THE STATEMENT AND ITS TERMS

On the claim. Let each implanted ion leave a damage zone of area A that anneals with mean lifetime τ = exp(E/kT)/ν. Here E is an activation energy, ν an attempt frequency, k Boltzmann's constant and T the absolute temperature of the implanted layer. Under a steady ion flux J the threshold temperature for dynamic annealing is

T* = E/[k ln(ν/(JA))],   (1)

and two implants at fluxes J₁ and J₂ have the same damage response when their temperatures obey

1/T₂ = 1/T₁ − (k/E) ln(J₂/J₁).   (2)

On "dose rate". J counts ions per unit area and time. A current I of singly charged ions spread evenly over an area S gives J = I/(eS), with e the elementary charge. The dose after a time t is Φ = Jt. Both J and T are held constant during an implant. A, E and ν are positive constants, the same for both implants.

On "damage". The model projects the damage onto the wafer plane and gives each point one of three states: crystalline, metastable or stable. A point is hit when it lies in the zone of an arriving ion. A hit makes a crystalline point metastable and a metastable point stable. Annealing returns a metastable point to the crystalline state. Stable damage stays, and the wafer starts fully crystalline.

On "threshold" and "same response". Metastable damage has two exits, annealing and a further hit. By convention T* is the temperature at which the two take equal shares. Two implants have the same response when the stably damaged fraction of the area, a, is the same function of dose in both.

On notation. Write h = JA and r = 1/τ = ν exp(−E/kT), and define the pure numbers

x = r/h = [ν/(JA)] exp(−E/kT),   u = ht = AΦ.   (3)

The number u is called the reduced dose.

ROUTE 1: WAITING TIMES AT ONE POINT

Why the mean interval between hits is 1/(JA). Fix a point and let the ions arrive independently and uniformly over an area S. The landing positions from which a zone covers the point make up a region of area A, so one ion misses the point with probability 1 − A/S. In a time t there are JSt ions, and all miss with probability (1 − A/S)^(JSt). For S/A → ∞ this tends to exp(−ht). The waiting time to the next hit therefore has the density h exp(−ht), whose mean is 1/h. Arrivals in separate time intervals are independent, so the same law holds when the clock is started at a hit.

Why the lifetime is exp(E/kT)/ν. Let a zone make attempts to anneal at random times with mean rate ν, each succeeding independently with probability β = exp(−E/kT). The number j of attempts in a time t has the Poisson distribution, and the zone survives if all of them fail. The survival probability is

Σⱼ exp(−νt) (νt)ʲ (1 − β)ʲ/j! = exp(−νβt) = exp(−rt),

with the sum taken from j = 0 to ∞. The mean of this distribution of lifetimes is 1/r = τ.

Why two means may be equated. Both times are random, so the share of each exit is a probability. A point that has just become metastable turns stable if the next hit comes at some time t and the zone has survived until then. Integration over t from 0 to ∞ gives

p = ∫ h exp(−ht) exp(−rt) dt = h/(h + r) = 1/(1 + x).   (4)

The shares are equal when p = 1/2, that is when x = 1 or τ = 1/(JA). The equality of the two means thus follows from the two exponential distributions. Written out, it reads exp(E/kT*) = ν/(JA), and its logarithm is (1).

On the sign of the logarithm. A positive T* requires ν > JA. If ν ≤ JA, then r < ν ≤ h at every finite temperature, p exceeds 1/2, and there is no threshold.

From equal odds to the whole dose curve. Equation (4) describes one encounter, whereas a point may anneal many times before it turns stable. Let U be the reduced dose at which it does turn stable. The expected stable fraction a(u) is the probability that U ≤ u. We find the distribution of U through its Laplace transform G(s), the mean of exp(−sU) for s ≥ 0.

On the scale of u, hits have rate 1 and annealing has rate x. A stay in the crystalline state has the density exp(−u), with transform 1/(1 + s). A metastable stay that ends in a hit has the density exp[−(1 + x)u], with transform 1/(1 + s + x). One that ends in annealing has x times that density and x times that transform.

A history consists of j cycles that end in annealing, followed by one that ends in a hit. Successive stays are independent, so their transforms multiply. With Q = (1 + s)(1 + s + x), a cycle of the first kind contributes x/Q and the last cycle 1/Q. The sum over j is geometric:

G(s) = Σⱼ (x/Q)ʲ/Q = 1/(Q − x) = 1/[s² + (2 + x)s + 1].   (5)

Since G(0) = 1, the point turns stable with probability 1. The mean of U is −dG/ds at s = 0, which is 2 + x. The mean dose for stable damage is therefore

⟨Φ⟩ = (2 + x)/A.   (6)

It tends to 2/A for x → 0, where two hits suffice, and equals 3/A at the threshold.

Why the shift follows. Flux and temperature enter (5) through x alone, and a Laplace transform determines its distribution. Equal x therefore gives equal a(u). Conversely, equal a(u) gives equal mean doses and, by (6), equal x. Two implants thus have the same response if and only if

exp(−E/kT₁)/J₁ = exp(−E/kT₂)/J₂.

Taking logarithms gives E/kT₂ = E/kT₁ − ln(J₂/J₁), and multiplication by k/E gives (2). The common value of x is arbitrary, so (2) holds for any starting temperature T₁, with T₁ = T* as one case. A positive T₂ requires J₂/J₁ < exp(E/kT₁).

ROUTE 2: A BALANCE OF AREAS

Where the rate equations come from. This route follows no individual zone. Let c, m and a be the crystalline, metastable and stable fractions of the area, with c + m + a = 1. In a time dt a unit area receives J dt ions, whose zones cover the area JA dt = h dt. Let this area fall on the three states in proportion to their fractions. Let the metastable area also recover by a first-order reaction with the Arrhenius rate constant r. Then

dc/dt = −hc + rm,
dm/dt = hc − (h + r)m,   (7)
da/dt = hm,

with c = 1 and m = a = 0 at the start. The three right-hand sides add to zero, as conservation of area requires.

Where the threshold sits in these equations. Keep a running total b of the area that has annealed, so that db/dt = rm with b = 0 at the start. Both b and a grow in proportion to the same function m(t). Hence b = (r/h)a = xa at every dose, whatever m(t) is. Of all the area that has left the metastable state, the share that became stable is a/(a + b) = 1/(1 + x).

The two exits take equal shares when r = h, that is when ν exp(−E/kT*) = JA. Solving for T* gives (1). No steady state has been assumed in this step.

How the equations are solved. Divide (7) by h and let a prime denote d/du. Put w = 1 − a = c + m. The last equation gives w′ = −m. With c = w − m, the second gives m′ = w − (2 + x)m. Eliminating m leaves

w″ + (2 + x)w′ + w = 0,   w(0) = 1,   w′(0) = 0.   (8)

The trial solution exp(−λu) requires λ² − (2 + x)λ + 1 = 0, with roots

λ₊ = [2 + x + √(x² + 4x)]/2,   λ₋ = [2 + x − √(x² + 4x)]/2.

Their sum is 2 + x and their product is 1. For x > 0 they are positive and distinct. The combination that meets both initial conditions gives

a(u) = 1 − [λ₊ exp(−λ₋u) − λ₋ exp(−λ₊u)]/(λ₊ − λ₋).   (9)

Why equal curves mean equal x. The curve (9) has x as its single parameter. From (8), w″(0) = −1 and w‴(0) = 2 + x, so the curve starts as

a = u²/2 − (2 + x)u³/6 + …

Different values of x give different cubic terms and hence different curves. The lines of equal response in the plane of J and T are therefore the lines of constant x.

How the shift is obtained. By (3), ln x = ln(ν/A) − ln J − E/kT. Along a line of constant x its differential vanishes, so

d(1/T) = −(k/E) d(ln J),   or   dT/d(ln J) = kT²/E.

Integration from (J₁, T₁) to (J₂, T₂) gives (2). The slope is positive: a higher flux needs a warmer wafer for the same damage. The constants A and ν set the position of the threshold, and they drop out of the shift.

What lies on either side. For x → 0, equation (9) tends to a = 1 − (1 + u) exp(−u), which depends on the dose and not on flux or temperature. For x → ∞, the sum and product of the roots give λ₊/x → 1 and xλ₋ → 1. At fixed u/x the curve then tends to

a = 1 − exp(−u/x) = 1 − exp(−JA²Φ/r).

In this limit the dose needed for a given damage is inversely proportional to the flux. For every finite x both roots are positive, so a → 1 at large dose. The threshold marks a crossover in the dose required.

How wide the crossover is. Put L = ln(ν/(JA)). By (3), a given x is reached at T = E/[k(L − ln x)]. The stable share falls from 3/4 to 1/4 as x rises from 1/3 to 3. For L > ln 3 this takes the temperature interval

ΔT = 2T* L ln 3/[L² − (ln 3)²].

Where the routes meet. Differentiating (9) and using λ₊λ₋ = 1 gives a′ = [exp(−λ₋u) − exp(−λ₊u)]/(λ₊ − λ₋). Its Laplace transform is 1/[(s + λ₊)(s + λ₋)], which is (5). The two routes give the same dose curve as well as the same equations (1) and (2).

WHAT EACH ROUTE ASSUMES

Common to both. Both use the three states, the rule that a second hit stabilises, one zone area, one activation energy, a constant temperature and a steady flux. Both use the convention of equal shares to define T*.

What route 1 assumes. It takes independent ion arrivals, lifetimes that are independent of the arrivals and of one another, and a point that starts afresh after each annealing. It needs no independence between neighbouring points, because the expected area fraction is the average of the one-point probability over the wafer.

The exponential distribution of lifetimes can be dropped. Let the lifetime be θτ, where θ is a positive random number of mean 1 whose distribution is independent of J and T. On the scale of u this lifetime is θ/x. A hit comes within it with probability

p = 1 − ⟨exp(−θ/x)⟩,

where the brackets average over θ. The distribution of every stay still depends on J and T through x alone, so (2) still gives the same response. As x grows, p falls steadily from 1 to 0 and passes 1/2 at a single value x*. The threshold becomes

T* = E/[k ln(ν/(x*JA))].   (10)

An exponential distribution of θ gives x* = 1 and returns (1). A sharp lifetime, θ = 1, gives exp(−1/x*) = 1/2 and x* = 1/ln 2. The distribution of lifetimes thus fixes a numerical factor inside the logarithm and leaves the shift unchanged.

What route 2 assumes. It takes rates that depend on the present fractions, with no memory of the age of a zone. It shares the freshly hit area in proportion to those fractions and takes recovery to be of first order. These premises lead to the linear equations (7), and through them to (1) and (9).

For the shift, linearity can be dropped. Let Y be any list of damage variables that obeys

dY/dt = J F(Y) + exp(−E/kT) H(Y),

where F and H do not depend on J or T and the initial state fixes the solution uniquely. Division by J gives

dY/dΦ = F(Y) + [exp(−E/kT)/J] H(Y).

Two implants with the same initial state and the same value of the square bracket have the same Y(Φ), and equality of the brackets is (2). A term in H that is quadratic in a defect density, describing pair recombination, is covered by this argument.

The single activation energy is needed here. Two thermal terms with different energies give two such brackets. Holding both fixed would require (2) for each energy with the same T₁ and T₂, which forces J₂ = J₁.

THE PREMISE OF A STEADY FLUX

What changes under a scanned beam. Let a point receive a flux Jₚ for a pass time tₚ and then none for a time t₀, periodically. The duty factor is D = tₚ/(tₚ + t₀) and the mean flux is DJₚ. Return to exponential lifetimes and write

hₚ = JₚA,   g = hₚ + r,   y = exp(−gtₚ),   z = exp(−rt₀).

Let P be the probability that a point which is metastable at the start of a pass is hit before it anneals. It is either hit during that pass, or it survives the pass and the gap unchanged and faces the same odds again. Thus P = (hₚ/g)(1 − y) + yzP, or P = (hₚ/g)(1 − y)/(1 − yz).

For a point made metastable with a time t′ of the pass remaining, the corresponding probability is

(hₚ/g)[1 − exp(−gt′)] + exp(−gt′) zP.

Define p as the average of this over t′, taken with uniform weight between 0 and tₚ. The average of exp(−gt′) is (1 − y)/(gtₚ), and 1 − zPg/hₚ = (1 − z)/(1 − yz). Hence

p = (hₚ/g) {1 − (1 − y)(1 − z)/[gtₚ(1 − yz)]}.   (11)

For the scanned beam we adopt a separate convention: its threshold is the temperature at which this uniform average p equals 1/2.

Which flux belongs in (1). Let n = hₚtₚ be the mean number of hits on a point in one pass. Since 1 − z ≤ 1 − yz, the subtracted term in the braces is less than 1/n. For n → ∞, therefore, p → hₚ/(hₚ + r), and (1) holds with the peak flux.

For n → 0 at fixed D and r/hₚ, the leading terms of 1 − y, 1 − z and 1 − yz are gtₚ, rt₀ and gtₚ + rt₀. Then p → Dhₚ/(Dhₚ + r), and (1) holds with the mean flux. In the same limit, to first order, one period applies the hit terms of (7) for a time tₚ and the annealing terms for a time tₚ + t₀. Equations (9) and (2) then hold with the mean flux too.

A MODEL OF ARSENIC IN SILICON

On the parameters. Take a model of As⁺ implantation in silicon with the assumed values A = 10 nm², E = 0.8 eV and ν = 10¹³ s⁻¹. All results below belong to this model.

Two model implanters share an assumed beam current of 2 mA, uniform over an assumed spot of 20 cm², so that Jₚ = 6.24 × 10¹⁴ cm⁻² s⁻¹. The beam is swept evenly over an assumed area of 10000 cm² in the batch machine (index 1) and of 1000 cm² in the single-wafer machine (index 2). Each scan has a single period, and D is the spot area divided by the swept area.

On the thresholds for short passes. The mean fluxes are J₁ = 1.25 × 10¹² cm⁻² s⁻¹ and J₂ = 1.25 × 10¹³ cm⁻² s⁻¹. The mean intervals between hits are 8.01 s and 0.801 s. Equation (1) gives T* = 290.0 K for the batch machine and 312.5 K for the single-wafer machine.

For the batch machine the crossover is ΔT = 19.9 K wide. A sharp lifetime would, by (10), raise its threshold by 3.4 K.

On moving an implant between the machines. At a layer temperature of 300 K the lifetime is 2.75 s. This temperature lies above the batch threshold and below the single-wafer threshold, with x = 2.91 and x = 0.291 respectively. The mean doses (6) are 4.91 × 10¹³ cm⁻² and 2.29 × 10¹³ cm⁻².

At a dose of 3 × 10¹³ cm⁻², equation (9) gives stable fractions of 0.447 in the batch machine and 0.741 in the single-wafer machine. By (2), the single-wafer machine reproduces the batch curve at T₂ = 324.1 K, which is 24.1 K warmer.

On the length of a pass. Solving (11) for p = 1/2 at four assumed pass times, with the duty factors unchanged, gives these thresholds:

tₚ = 1 ms, n = 0.0624: batch 290.0 K, single-wafer 312.5 K
tₚ = 10 ms, n = 0.624: batch 290.6 K, single-wafer 313.2 K
tₚ = 100 ms, n = 6.24: batch 357.2 K, single-wafer 357.2 K
tₚ = 1000 ms, n = 62.4: batch 359.6 K, single-wafer 359.6 K

The shortest pass reproduces the mean-flux thresholds, which differ by 22.5 K. At the longest pass both machines approach 359.8 K, the value of (1) for their common peak flux, and the shift between them vanishes.

The threshold temperature, found by setting p = 1/2 in (11), is plotted against the pass time tₚ at the common peak flux, with D = 0.002 for the batch machine and D = 0.02 for the single-wafer machine. Each curve stays near its mean-flux value while n is well below 1. Just beyond n = 1, marked at tₚ = 16.0 ms, the curves rise steeply and merge, and they then level off toward the peak-flux value of 359.8 K.

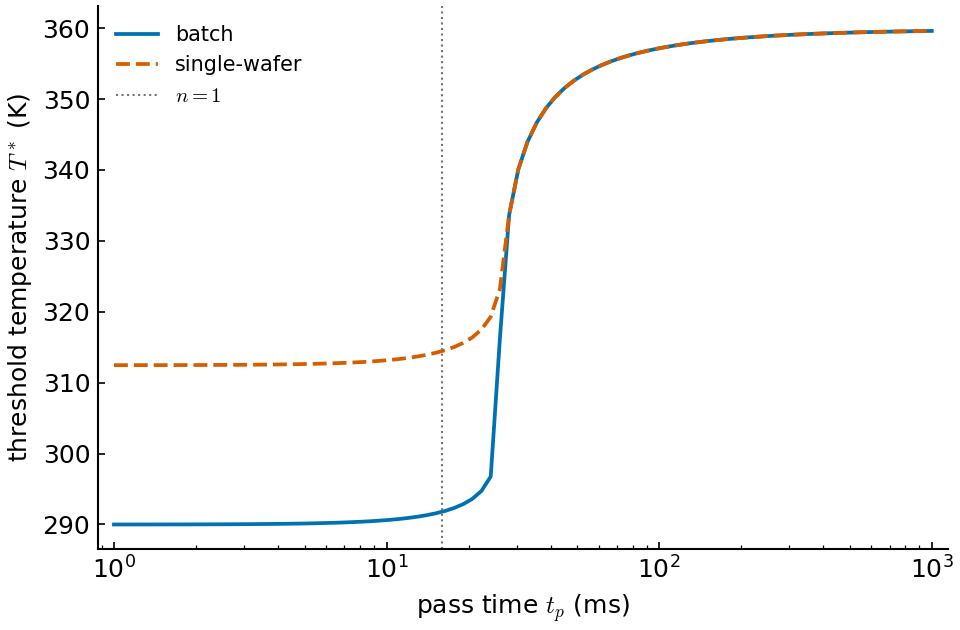

